\section*{How do I get the metal activity in a nonstoichiometric film from its composition isotherm?}

I equilibrate a film $\mathrm{MX}_x$ with a gas containing $\mathrm{X}_2$ at fixed temperature and record $x$ against the partial pressure of $\mathrm{X}_2$. The gas sets the chemical potential of X, but I have no probe for the metal. Can I get the metal activity from these data without choosing a model of the defects? I would like to use the method on $\mathrm{TiN}_x$ under $\mathrm{N}_2$ and, above all, on $\mathrm{FeO}_{1+y}$ under $\mathrm{O}_2$.

\section*{Answer}

Yes. The isotherm fixes ratios of the metal activity, and one state of known activity fixes the scale. The six problems below derive this from the following premises.

The film is a homogeneous binary phase, in equilibrium internally and with the gas, under a hydrostatic total pressure $P$. Its Gibbs energy $G$ is extensive and contains no surface, interface or coherency terms. It holds amounts $n_M$ and $n_X$ of atoms, and $x=n_X/n_M$. The symbols $g$, $s$ and $v$ denote its Gibbs energy, entropy and volume \emph{per mole of metal}.

The gas is ideal and contains $\mathrm{X}_2$ at partial pressure $p$; any inert diluent is insoluble in the film. The standard pressure is $p^\circ$ = 100 kPa. The metal activity $a_M$ and the pressure variable $\lambda$ are defined by
\begin{equation}\label{eq:def}
\mu_M=\mu_M^\circ(T)+RT\ln a_M,\qquad \lambda=\ln\frac{p}{p^\circ},
\end{equation}
where $\mu_M^\circ$ is the chemical potential of the pure solid metal at $T$ and $p^\circ$.

\subsection*{Problem 1. Linking the two chemical potentials}

Show that $\mu_M$ and $\mu_X$ cannot change independently at fixed $T$ and $P$.

\textbf{Solution.} Extensivity gives $G=n_M\,g(T,P,x)$. Differentiating with respect to each amount, with $\partial x/\partial n_X=1/n_M$ and $\partial x/\partial n_M=-x/n_M$, gives
\begin{equation}\label{eq:mu}
\mu_X=\frac{\partial g}{\partial x},\qquad \mu_M=g-x\frac{\partial g}{\partial x}.
\end{equation}
Hence $g=\mu_M+x\mu_X$, whose differential is $dg=d\mu_M+x\,d\mu_X+\mu_X\,dx$. As a function of its own variables, $g$ also obeys $dg=-s\,dT+v\,dP+\mu_X\,dx$. Equating the two expressions gives the Gibbs--Duhem relation
\begin{equation}\label{eq:gd}
d\mu_M+x\,d\mu_X=-s\,dT+v\,dP.
\end{equation}
At fixed $T$ and $P$ the right side vanishes, so $d\mu_M=-x\,d\mu_X$. No particular form of $g(x)$ has been used.

\subsection*{Problem 2. Bringing in the gas}

Find the ratio of the metal activities in two states on one isotherm, and bound the effect of a change in total pressure.

\textbf{Solution.} Equilibrium of the exchange $\tfrac12\mathrm{X}_2(\text{gas})\rightleftharpoons\mathrm{X}(\text{film})$ requires
\begin{equation}\label{eq:gas}
\mu_X=\tfrac12\mu_{X_2}^\circ(T)+\tfrac12RT\lambda .
\end{equation}
At fixed $T$, therefore, $d\mu_X=\tfrac12RT\,d\lambda$ and $d\mu_M=RT\,d\ln a_M$. Inserting these in \eqref{eq:gd} and integrating gives
\begin{equation}\label{eq:full}
\ln\frac{a_M(2)}{a_M(1)}=-\frac12\int_1^2x\,d\lambda+\frac1{RT}\int_1^2v\,dP .
\end{equation}
If $P$ changes monotonically by $\Delta P$ and $v\le v_{\max}$, the last term has magnitude at most $v_{\max}|\Delta P|/RT$. For an assumed $v_{\max}$ = 20 cm$^3$/mol, a temperature of 1300 K and $|\Delta P|$ = 100 kPa, this bound on the change in $\ln a_M$ is 1.9 × 10⁻⁴.

From here on the diluent holds $P=p^\circ$ while $p$ varies. The last term is then zero, and
\begin{equation}\label{eq:main}
\boxed{\;\ln\frac{a_M(2)}{a_M(1)}=-\frac12\int_1^2x\;d\ln\frac{p}{p^\circ}\;}
\end{equation}
The logarithm of the activity ratio is minus half the area under the isotherm $x(\lambda)$. Since $x>0$, raising $p$ lowers $a_M$. For constant $x$ the formula reduces to the mass-action law $a_M\propto p^{-x/2}$.

\subsection*{Problem 3. Fixing the scale}

Let the phase extend from state A, where it coexists with pure metal that dissolves no X, to state B, where it coexists with a stoichiometric compound $\mathrm{MX}_z$ with $z>x_B$. Find $a_M$ and the Gibbs energies of formation of both compounds.

\textbf{Solution.} Coexisting phases share their chemical potentials. Thus $a_M(A)=1$, and \eqref{eq:main} becomes
\begin{equation}\label{eq:abs}
\ln a_M(\lambda)=-\frac12\int_{\lambda_A}^{\lambda}x(\lambda')\,d\lambda' .
\end{equation}
The Gibbs energy of formation from the metal and the gas in their standard states is $\Delta g=g-\mu_M^\circ-\tfrac12x\mu_{X_2}^\circ$ per mole of metal. With $g=\mu_M+x\mu_X$, equations \eqref{eq:def} and \eqref{eq:gas} give
\begin{equation}\label{eq:form}
\frac{\Delta g(x)}{RT}=\ln a_M+\frac{x\lambda}{2}
=\frac12\left[x_A\lambda_A+\int_{x_A}^{x}\lambda(x')\,dx'\right],
\end{equation}
where the second form follows from \eqref{eq:abs} by integration by parts. At B the compound $\mathrm{MX}_z$ has the same $\mu_M$ and $\mu_X$ as the film. Its Gibbs energy per mole of metal is $\mu_M+z\mu_X$, so
\begin{equation}\label{eq:z}
\frac{\Delta g_z}{RT}=\ln a_M(B)+\frac{z\lambda_B}{2}.
\end{equation}

\subsection*{Problem 4. A check on a model nitride}

Model a $\mathrm{TiN}_x$ film as a full titanium sublattice with one nitrogen site per metal atom, a fraction $x$ of these sites being occupied at random. With assumed constants $g_0$ and $w$, take
\begin{equation}\label{eq:model}
g=g_0+wx+RT\,[\,x\ln x+(1-x)\ln(1-x)\,],\qquad 0<x<1 .
\end{equation}
Find the titanium activity ratio directly, and again from the isotherm alone.

\textbf{Solution.} Applying \eqref{eq:mu} to \eqref{eq:model} gives
\begin{equation}\label{eq:modelmu}
\mu_{\mathrm N}=w+RT\ln\frac{x}{1-x},\qquad \mu_{\mathrm{Ti}}=g_0+RT\ln(1-x).
\end{equation}
The direct result is therefore $a_{\mathrm{Ti}}\propto1-x$.

Combining $\mu_{\mathrm N}$ with \eqref{eq:gas} gives the isotherm
\begin{equation}\label{eq:iso}
\lambda=\frac{2w-\mu_{\mathrm N_2}^\circ}{RT}+2\ln\frac{x}{1-x},\qquad d\lambda=\frac{2\,dx}{x(1-x)} .
\end{equation}
Equation \eqref{eq:main} then yields
\begin{equation}\label{eq:check}
\ln\frac{a_{\mathrm{Ti}}(2)}{a_{\mathrm{Ti}}(1)}=-\int_{x_1}^{x_2}\frac{dx}{1-x}=\ln\frac{1-x_2}{1-x_1},
\end{equation}
in agreement with the direct result. In this model, raising $x$ from 0.80 to 0.98 takes a nitrogen pressure 150 times as high and multiplies the titanium activity by 0.10.

\subsection*{Problem 5. A finite set of readings}

Suppose the isotherm is known at points $(\lambda_k,x_k)$, ordered by increasing $\lambda$ and taken as free of error. Estimate the activity ratio and bound the error without assuming a shape for the curve between the points.

\textbf{Solution.} Take the phase to be stable against separation into two compositions, with $\partial^2g/\partial x^2>0$. By \eqref{eq:mu} and \eqref{eq:gas}, $x$ then increases with $\lambda$. Write $\Delta\lambda_k=\lambda_{k+1}-\lambda_k$. The area under one step of the isotherm lies between $x_k\Delta\lambda_k$ and $x_{k+1}\Delta\lambda_k$.

The trapezoid area is the midpoint of these limits, so it differs from the true area by at most $\tfrac12(x_{k+1}-x_k)\Delta\lambda_k$. Summing the steps and including the factor $-\tfrac12$ from \eqref{eq:main} gives
\begin{equation}\label{eq:trap}
\ln\frac{a_M(n)}{a_M(1)}=-\frac14\sum_{k=1}^{n-1}(x_k+x_{k+1})\,\Delta\lambda_k+e_n ,
\end{equation}
with an error $e_n$ that obeys
\begin{equation}\label{eq:err}
|e_n|\le\delta_n=\frac14\sum_{k=1}^{n-1}(x_{k+1}-x_k)\,\Delta\lambda_k .
\end{equation}
For equal steps the sum telescopes to $\delta_n=\tfrac14(x_n-x_1)\Delta\lambda$. Halving the step over the same range therefore halves the bound.

\subsection*{Problem 6. $\mathrm{FeO}_{1+y}$ under $\mathrm{O}_2$}

A model $\mathrm{FeO}_{1+y}$ film at 1300 K has the made-up readings below. Assume that it coexists with pure iron at point 1 and with stoichiometric $\mathrm{Fe}_3\mathrm{O}_4$ at point 5. All numerical results belong to this model.

\begin{center}
\begin{tabular}{ccc}
\hline
$k$ & $\log_{10}(p/p^\circ)$ & $y$ \\
\hline
1 & -14.5 & 0.050 \\
2 & -14.0 & 0.068 \\
3 & -13.5 & 0.090 \\
4 & -13.0 & 0.116 \\
5 & -12.5 & 0.146 \\
\hline
\end{tabular}
\end{center}

(a) Find the iron activity across the phase. (b) Find the error made at point 5 by treating the film as stoichiometric FeO. (c) Find the Gibbs energy of formation of $\mathrm{Fe}_3\mathrm{O}_4$, and decide whether it can coexist stably with iron at this temperature.

\textbf{Solution.} (a) Put $x=1+y$ in \eqref{eq:abs}, with point 1 as state A:
\begin{equation}\label{eq:fe}
a_{\mathrm{Fe}}=\left(\frac{p_1}{p}\right)^{1/2}\exp\left(-\frac12\int_{\lambda_1}^{\lambda}y\,d\lambda'\right).
\end{equation}
Since $\lambda=\ln10\,\log_{10}(p/p^\circ)$, each step has $\Delta\lambda$ = 1.151. Equations \eqref{eq:trap} and \eqref{eq:err} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $\ln a_{\mathrm{Fe}}$ & $\delta_k$ & $a_{\mathrm{Fe}}$ \\
\hline
1 & 0 & 0 & 1 \\
2 & -0.610 & 0.005 & 0.544 \\
3 & -1.231 & 0.012 & 0.292 \\
4 & -1.866 & 0.019 & 0.155 \\
5 & -2.517 & 0.028 & 0.0807 \\
\hline
\end{tabular}
\end{center}

Every increasing isotherm through the readings puts the activity at point 5 between 0.0785 and 0.0830.

(b) Setting $y=0$ while keeping $a_{\mathrm{Fe}}=1$ at $p_1$ leaves the first factor of \eqref{eq:fe}, which is 0.100 at point 5. This lies above the allowed interval and exceeds the trapezoid estimate by 24\%. The excess oxygen supplies the second factor, 0.807.

(c) Use \eqref{eq:z} with $z=4/3$ and point 5 as state B, and multiply by three moles of iron per mole of oxide:
\begin{equation}\label{eq:mag}
\Delta_fG^\circ(\mathrm{Fe}_3\mathrm{O}_4)=RT\,[\,3\ln a_{\mathrm{Fe}}(5)+2\lambda_5\,].
\end{equation}
The result is -703.8 kJ/mol, with an integration error of at most $3RT\delta_5$ = 0.9 kJ/mol.

Iron and $\mathrm{Fe}_3\mathrm{O}_4$ would be in equilibrium at the value $\lambda^*$ for which this oxide has $a_{\mathrm{Fe}}=1$, that is, $z\lambda^*/2=\Delta g_z/RT$. Let $\bar x$ be the mean of $x$ over $\lambda$ across the film phase, so that $\ln a_{\mathrm{Fe}}(5)=-\tfrac12\bar x(\lambda_5-\lambda_1)$. Then \eqref{eq:z} gives
\begin{equation}\label{eq:star}
\lambda^*=\lambda_5-\frac{\bar x}{z}\,(\lambda_5-\lambda_1).
\end{equation}
Because $0<\bar x<z$, this value lies strictly between $\lambda_1$ and $\lambda_5$. The trapezoid estimate is $\bar x$ = 1.093, which gives $\log_{10}(p^*/p^\circ)$ = -14.14.

At that pressure \eqref{eq:fe} gives $a_{\mathrm{Fe}}<1$ in the film, whereas the metal and $\mathrm{Fe}_3\mathrm{O}_4$ both have $a_{\mathrm{Fe}}=1$. Moving iron from either of them into $\mathrm{FeO}_{1+y}$, with oxygen exchanged through the gas, lowers the total Gibbs energy. In this model iron and $\mathrm{Fe}_3\mathrm{O}_4$ therefore cannot coexist stably at 1300 K: they are separated by the $\mathrm{FeO}_{1+y}$ phase, across which the iron activity falls from 1 to about 0.081.

The iron activity at 1300 K is plotted against the oxygen pressure for the film, with $y$ interpolated linearly in $\lambda$ between the readings, for the approximation $y=0$, and for $\mathrm{Fe}_3\mathrm{O}_4$, which obeys $a_{\mathrm{Fe}}\propto p^{-2/3}$. The excess oxygen draws the film's curve steadily below the $y=0$ line, to 0.0807 instead of 0.100 at point 5. The $\mathrm{Fe}_3\mathrm{O}_4$ line passes through $a_{\mathrm{Fe}}=1$ at $p^*$, where the film's activity is already lower, and stays above the film's curve until the two meet at point 5.

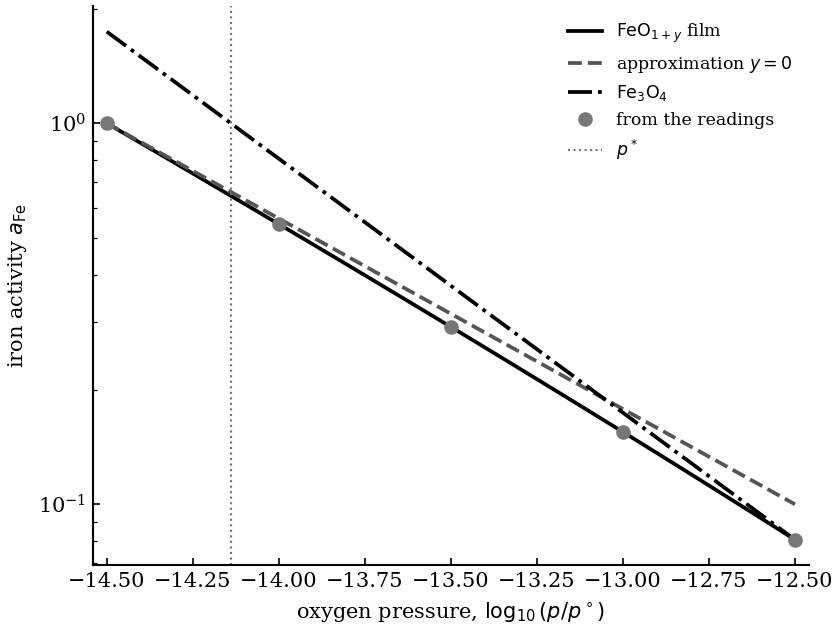

